**How the avalanche inductance of a GaAs IMPATT diode responds to a change**

An avalanche zone 0 < x < W carries electrons towards +x and holes towards −x, both at speed v. Let jₙ and jₚ be the magnitudes of their current densities, which add in the reverse direction. The premises are equal ionisation coefficients α = β, the same everywhere in the zone and set by the instantaneous field E = V/W, where V is the reverse voltage across the zone; diffusion and recombination are left out. The transit time is τ = W/v.

**The response law**

Continuity gives

(1/v) ∂jₙ/∂t + ∂jₙ/∂x = α(jₙ + jₚ)
(1/v) ∂jₚ/∂t − ∂jₚ/∂x = α(jₙ + jₚ).

In the steady state the difference of the two lines shows that jₙ + jₚ = J₀ is uniform. Superpose a small voltage V₁ and a small primary electron current density Jₛ entering at x = 0, both varying as exp(st). Write α′ = dα/dE, σ = s/v and g = α′V₁J₀/W. For the small signals, u = jₙ + jₚ and w = jₙ − jₚ obey

σu + dw/dx = 2αu + 2g,  σw + du/dx = 0.

With y = x − W/2 and q² = 2ασ − σ², the part with u even and w odd is

u = −2g/(2α − σ) + B cos(qy),  w = (Bq/σ) sin(qy).

The odd part of u has zero mean, so it does not contribute to the mean particle current density J₁, which is the particle contribution to the terminal current. The end conditions jₙ(0) = Jₛ and jₚ(W) = 0 require u − w = Jₛ at y = W/2 for the part kept. With θ = qW/2 this gives

B·D = Jₛ + 2g/(2α − σ),  D = cos θ − (q/σ) sin θ
J₁ = B sin θ/θ − 2g/(2α − σ).

Near breakdown, αW → 1, and for |s|τ ≪ 1, θ² ≈ sτ/2. To first order

D ≈ 1 − sτ/4 − (αW − sτ/2)(1 − sτ/12) ≈ 1 − αW + sτ/3,

and therefore

J₁ ≈ (Jₛ + α′V₁J₀)/(1 − αW + sτ/3).

Three results follow.

1. Without a drive, D = 0, or tan(qW/2) = σ/q. The double-angle formula turns this into tan(qW) = q/(α − s/v). The root that vanishes at breakdown is s = 3(αW − 1)/τ.
2. With V₁ = 0 and s = iω, the multiplication is M(ω) = M₀/(1 + iωM₀τ/3), where M₀ = 1/(1 − αW). Its magnitude falls by √2 at f₃, and M₀f₃ = 3/(2πτ).
3. With Jₛ = 0 and dc current I₀, the particle current sees the impedance iωL + R, where L = τ/(3α′I₀) and R = (1 − αW)/(α′I₀).

If u is instead forced to be uniform, integrating the first equation for u and w over the zone gives s = 2(αW − 1)/τ. This is the quasi-static Read equation, with τ/2 in place of τ/3. In the growing mode u follows cos(qy) and is larger in the middle than at the ends. Less current then leaves for the same stored charge, and the growth is faster.

**The starting point**

Take a model zone with assumed values W = 500 nm, v = 8 × 10⁶ cm/s, area A = 2 × 10⁻⁵ cm² and I₀ = 0.02 A. The ionisation law is assumed to be α = a exp(−b/E), with a = 10⁶ cm⁻¹ and b = 2 × 10⁶ V/cm. At αW = 1 it gives

E = b/ln(aW),  α′ = αb/E² = ln²(aW)/(bW).

The static dielectric constant of GaAs is 12.87 (300 K, compiled value, Rakita 2019), and C = εA/W. The model then has

τ = 6.25 ps, α′ = 0.153 V⁻¹
L = 681 pH, C = 0.456 pF.

The inductance and the capacitance in parallel resonate at

f_a = (1/2π)(LC)^(−1/2) = (1/2π)[3α′vI₀/(εA)]^(1/2) = 9.04 GHz.

At this frequency the full expression for J₁ gives an inductive susceptance that differs from 1/(ωL) by less than one per cent. The Read equation would give L = 1020 pH, larger by the factor 3/2.

**The question**

One condition is changed at a time. What happens to L and f_a, and to the build-up of the avalanche?

(a) The dc current is raised to 0.04 A.
(b) The carrier speed drops to 6.4 × 10⁶ cm/s.
(c) The zone is shortened to 250 nm, and the voltage is reset so that αW = 1.
(d) The voltage is lowered until αW = 0.98, while a constant primary electron current keeps I₀ unchanged.
(e) The voltage is raised until αW = 1.02 and then held, with no primary current.

In (a) to (c) the zone stays at breakdown. All quantities not named keep their values, apart from those that follow from the change.

**Prediction by reasoning**

(a) A given voltage changes the ionisation rate in proportion to the carriers already present. Twice the current therefore responds twice as fast, so L halves and f_a rises by √2. The transit time is untouched, and so is the gain-bandwidth product.

(b) Slower carriers take longer to pass on each generation of ionisation. L rises as 1/v, f_a falls as √v, and the gain-bandwidth product falls as v.

(c) Two effects add. The transit time halves, which alone would halve L. The shorter zone also needs twice the α, hence a higher field. Since α′ = αb/E², α′ rises, but by less than a factor of two, provided that E grows by less than √2. L must then end between one quarter and one half of its old value. C doubles, but L falls by more than half, so f_a rises. The gain-bandwidth product doubles.

(d) Each generation now falls short of replacing itself. A current disturbance decays, and this appears as a positive resistance in series with L. To leading order near breakdown L keeps its value, because τ, α′ and I₀ do. The gain is finite, and near breakdown its product with the bandwidth is, to leading order, independent of how far the voltage was lowered.

(e) The sign of 1 − αW reverses, and the decay becomes growth. An equal distance from breakdown on either side gives equal time constants to leading order.

**Prediction by calculation**

(a) L = 340 pH and f_a = 12.8 GHz.

(b) L = 851 pH and f_a = 8.08 GHz. The product M₀f₃ falls from 76.4 GHz to 61.1 GHz.

(c) The breakdown field rises by the factor 1.22, which is below √2 as required, and α′ rises by the factor 1.35. The result is L = 251 pH, or 0.369 of the starting value, and f_a = 10.5 GHz. The product M₀f₃ becomes 153 GHz.

(d) Since a voltage change ΔV alters αW by α′ΔV to first order, the voltage must fall by (1 − αW)/α′ = 0.131 V. The gain is M₀ = 50.0, and the required primary current is I₀/M₀ = 4.00 × 10⁻⁴ A. The series resistance is R = 6.53 Ω, compared with a reactance 2πf_aL = 38.6 Ω at the starting resonance. The response time is M₀τ/3 = 104 ps, and the bandwidth is f₃ = 1.53 GHz.

(e) The current grows as exp(st) with 1/s = τ/[3(αW − 1)] = 104 ps. Solving tan(qW) = q/(α − s/v) numerically gives 105 ps. The Read equation would give 156 ps and so would make the build-up too slow.

The numerical growth rate stays close to the line 3(αW − 1)/τ throughout the range shown, while the Read equation lies well below both. The growth rate s is plotted against αW for a voltage held above breakdown without primary current, with the transit time fixed at τ = 6.25 ps.

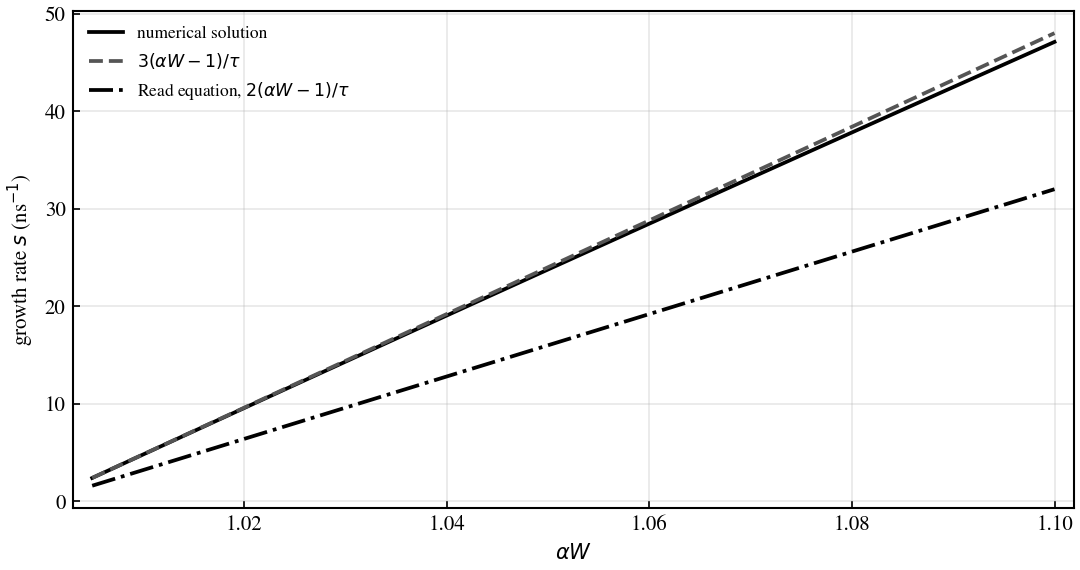

The changes thus act through separate factors of L = τ/(3α′I₀): current through I₀, speed through τ, and length through both τ and α′. A small departure from breakdown leaves these factors unchanged to leading order and adds a resistance whose sign is that of 1 − αW.